# Mean sliding speed on a rotary polisher

A rotary polisher presses a wafer face down on a pad. The platen carrying the pad turns at angular velocity $\omega_p$, and the carrier holding the wafer turns at $\omega_w$. The five problems below derive the mean sliding speed at each wafer radius and turn it into a removal profile.

**Premises and conventions**

- Both angular velocities are measured in the laboratory frame and seen from the same side. Counterclockwise is positive. Neither is zero.
- The two axes are parallel and fixed, a distance $e>0$ apart. Wafer and pad are rigid, and the wafer does not slip in its carrier.
- $r$ is the distance of a wafer point from the wafer centre, and $\theta$ is its angle from the line that runs from the platen centre to the wafer centre.
- Two speeds set the scale:
$$a=|\omega_p|\,e,\qquad b=|\omega_p-\omega_w|\,r .$$
- The complete elliptic integral of the second kind is written with the modulus $k$:
$$E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\varphi}\;d\varphi .$$
A routine that expects the parameter $m$ must be given $m=k^2$.

## Problem 1: Speed at one instant

Find the sliding speed of a wafer point against the pad as a function of $\theta$, and find its extremes during a wafer turn.

### Solution

Put the origin at the platen centre and let the $x$ axis pass through the wafer centre. The wafer point is at $(e+r\cos\theta,\; r\sin\theta)$. Since the wafer centre is at rest, the wafer material there has velocity
$$\mathbf v_w=\omega_w r\,(-\sin\theta,\;\cos\theta).$$

The pad material below it circles the origin:
$$\mathbf v_p=\omega_p\,(-r\sin\theta,\; e+r\cos\theta).$$

The sliding velocity is the difference:
$$\mathbf v_w-\mathbf v_p=\big((\omega_p-\omega_w)r\sin\theta,\; -\omega_p e-(\omega_p-\omega_w)r\cos\theta\big).$$

Squaring and adding the components gives
$$v^2=\omega_p^2e^2+(\omega_p-\omega_w)^2r^2+2\omega_p(\omega_p-\omega_w)\,e\,r\cos\theta .$$

In terms of $a$ and $b$,
$$v(\theta)=\sqrt{a^2+b^2+2\sigma ab\cos\theta},$$
where $\sigma=\pm1$ is the sign of $\omega_p(\omega_p-\omega_w)$. If the two angular velocities are equal, $b=0$ and $\sigma$ has no effect.

During a turn $\cos\theta$ runs from $-1$ to $1$, so the speed runs between $|a-b|$ and $a+b$. At the wafer centre it stays at $a$. If $\omega_w=\omega_p$, every wafer point slides at the constant speed $a$.

## Problem 2: Mean over a wafer turn

Average $v(\theta)$ over one wafer turn and express the result through $E(k)$.

### Solution

The angle advances at the constant rate $\omega_w$. The time average over one turn is therefore the average over $\theta$ across an interval of $2\pi$:
$$\bar v=\frac{1}{2\pi}\int_0^{2\pi}\sqrt{a^2+b^2+2\sigma ab\cos\theta}\;d\theta .$$

If $\sigma=-1$, the shift $\theta\to\theta+\pi$ changes the sign of the cosine and leaves the integral over a full period unchanged. The mean does not depend on $\sigma$, so take $\sigma=1$. The integrand is then even about $\theta=\pi$, and half the interval suffices:
$$\bar v=\frac{1}{\pi}\int_0^{\pi}\sqrt{a^2+b^2+2ab\cos\theta}\;d\theta .$$

Substitute $\theta=2\varphi$ and use $\cos2\varphi=1-2\sin^2\varphi$:
$$a^2+b^2+2ab\cos2\varphi=(a+b)^2-4ab\sin^2\varphi=(a+b)^2\left(1-k^2\sin^2\varphi\right).$$

With $d\theta=2\,d\varphi$ the mean becomes
$$\boxed{\;\bar v=\frac{2}{\pi}(a+b)\,E(k),\qquad k^2=\frac{4ab}{(a+b)^2}\;}$$

The modulus satisfies $0\le k\le1$, because $(a+b)^2-4ab=(a-b)^2\ge0$.

Two cases check the formula:

- At $b=0$, $k=0$ and $E(0)=\pi/2$, so $\bar v=a$, the constant speed at the wafer centre.
- At $b=a$, $k=1$ and $E(1)=1$, so $\bar v=4a/\pi$. The speed of such a point falls to zero once per turn, yet its mean exceeds that of the centre.

The formula is symmetric in $a$ and $b$, and it holds for $b>a$ as well.

## Problem 3: Expansion for small $b/a$

Let $x=b/a<1$. Expand $\bar v/a$ in powers of $x$, and bound the error made by stopping after the $x^2$ term.

### Solution

The square root is the modulus of a complex number, which factorises:
$$\sqrt{1+x^2+2x\cos\theta}=\left(1+x\,e^{i\theta}\right)^{1/2}\left(1+x\,e^{-i\theta}\right)^{1/2}.$$
Here $e^{i\theta}$ is the exponential function, not the axis distance.

For $x<1$ both binomial series converge absolutely and uniformly in $\theta$, so their product may be averaged term by term. A product of powers $m$ and $n$ carries the factor $e^{i(m-n)\theta}$, whose average over a period vanishes unless $m=n$. What remains is
$$\frac{\bar v}{a}=\sum_{n=0}^{\infty}c_n x^{2n},\qquad c_n=\binom{1/2}{n}^2,$$
or, written out,
$$\frac{\bar v}{a}=1+\frac{x^2}{4}+\frac{x^4}{64}+\frac{x^6}{256}+\dots$$

For $b$ much less than $a$, the first two terms give
$$\bar v\approx a\left[1+\frac{b^2}{4a^2}\right].$$

To bound the remainder, compare successive coefficients:
$$\frac{c_{n+1}}{c_n}=\left(\frac{n-\tfrac12}{n+1}\right)^2<1 .$$
Every coefficient beyond $c_2=1/64$ is thus smaller than $c_2$. Replacing them all by $c_2$ leaves a geometric series, so for $0<x<1$
$$0<\frac{\bar v}{a}-1-\frac{x^2}{4}<\frac{x^4}{64\,(1-x^2)} .$$
The two-term form lies below the full mean, by less than the bound on the right.

## Problem 4: From speed to removal profile

Assume Preston's law: the local removal rate is $K\,p\,v$, with coefficient $K$ and pressure $p$ equal at all wafer points and times. The polish lasts a whole number of wafer turns. Find the removed thickness at radius $r$ relative to the centre, and the average over a wafer of radius $R_w$.

### Solution

Let the polishing time be $t$. Integrating the rate over whole turns gives $H(r)=K\,p\,\bar v(r)\,t$. At the centre $\bar v=a$, so
$$\frac{H(r)}{H(0)}=\frac{\bar v(r)}{a}=\frac{2}{\pi}(1+x)\,E(k),\qquad x=\left|1-\frac{\omega_w}{\omega_p}\right|\frac{r}{e}.$$
Pressure, coefficient and time have cancelled. The profile depends on the ratio of the angular velocities and on $r/e$.

For $x<1$ the series has positive coefficients, so removal grows from centre to edge whenever $\omega_w\neq\omega_p$. Define the edge surplus as
$$S=\frac{H(R_w)}{H(0)}-1 .$$
With $x_R$ the value of $x$ at $r=R_w$, its leading term is $x_R^2/4$.

For the wafer average, weight each ring by its area. With $s=r/R_w$ and $x=x_Rs$,
$$\frac{\langle H\rangle}{H(0)}=2\int_0^1\frac{\bar v(x_Rs)}{a}\,s\,ds=\sum_{n=0}^{\infty}\frac{c_n}{n+1}x_R^{2n}=1+\frac{x_R^2}{8}+\frac{x_R^4}{192}+\dots$$
To leading order, the average surplus is half the edge surplus.

## Problem 5: A 200 mm wafer at 60 rpm platen and 30 rpm carrier

The axis distance is an assumed 180 mm. The polish lasts 120 s and removes an assumed 500 nm of oxide at the wafer centre.

1. Find the mean edge speed and the edge surplus when platen and carrier turn in the same sense.
2. Repeat this for opposite senses at the same rotation rates.
3. Choose a carrier rate below the platen rate, in the same sense, for an edge surplus near 1 %.

### Solution

**Inputs to the formula.** A rate of $N$ rpm corresponds to $|\omega|=2\pi N/\tau$, with $\tau$ equal to one minute, or 60 s. The centre speed is $a=$ 1.131 m/s. The edge lies at $r=R_w=$ 100 mm. The polish contains 60 wafer turns, a whole number, so Problem 4 applies.

**Parts 1 and 2.** For the same sense, $b$ contains the difference of the two rotation rates. For opposite senses it contains their sum, which is three times as large here. The edge values are:

| Quantity at the wafer edge | Same sense | Opposite senses |
|---|---|---|
| $b$ (m/s) | 0.314 | 0.942 |
| $x=b/a$ | 0.278 | 0.833 |
| $k^2$ | 0.681 | 0.992 |
| Lowest speed in a turn (m/s) | 0.817 | 0.188 |
| Highest speed in a turn (m/s) | 1.45 | 2.07 |
| Mean speed (m/s) | 1.15 | 1.34 |
| Surplus from $E(k)$ (%) | 1.94 | 18.3 |
| Surplus from $x^2/4$ (%) | 1.93 | 17.4 |
| Bound on the difference (%) | 0.0101 | 2.47 |

In the same sense the mean edge speed is 1.1529 m/s, and the two-term form gives 1.1528 m/s. Over the whole polish an edge point slides 138.3 m and the centre slides 135.7 m.

Under the premises of Problem 4, the edge loses 9.69 nm more oxide than the centre. The wafer-average removal is 504.8 nm. With opposite senses, the extra edge removal rises to 91.5 nm for the same centre removal. The surplus grows by a factor of 9.44. The leading term alone would give a factor of 9, the square of the factor of three in $b$.

Radius $r$ runs from the wafer centre to the edge in the plot of the removal surplus $H(r)/H(0)-1$, with the platen at 60 rpm, the carrier at 30 rpm in either sense and the axes 180 mm apart. Both profiles rise towards the edge, much more steeply for opposite senses. There the leading term $x^2/4$ follows the full result over the inner part of the wafer and falls visibly below it near the edge.

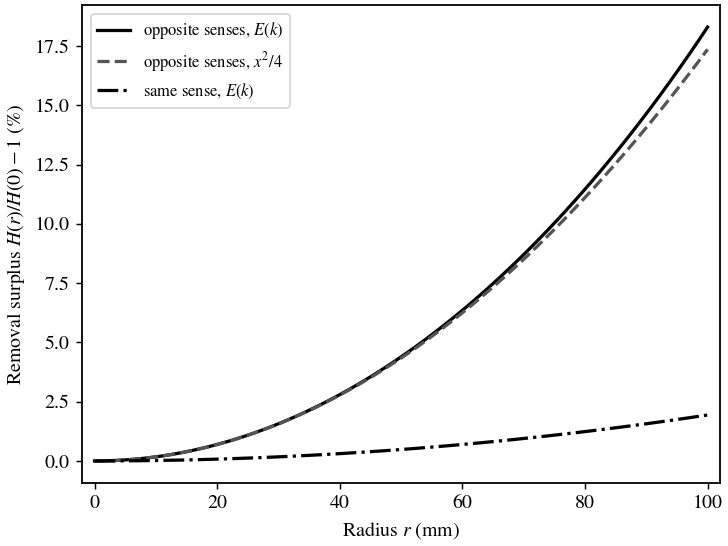

**Part 3.** Set the leading term equal to the target $\delta$, so that $x_R=2\sqrt{\delta}$. For a carrier slower than the platen and turning in the same sense,
$$\frac{\omega_w}{\omega_p}=1-\frac{2e\sqrt{\delta}}{R_w}.$$

This gives a carrier rate of 38.4 rpm. Putting that rate back into the elliptic formula yields a surplus of 1.0025 % over whole wafer turns. It lies above the target, as the positive remainder requires. Inserting $x_R^2=4\delta$ into the bound of Problem 3 limits the excess over the target to less than $\delta^2/[4(1-4\delta)]$, which is 0.00260 %.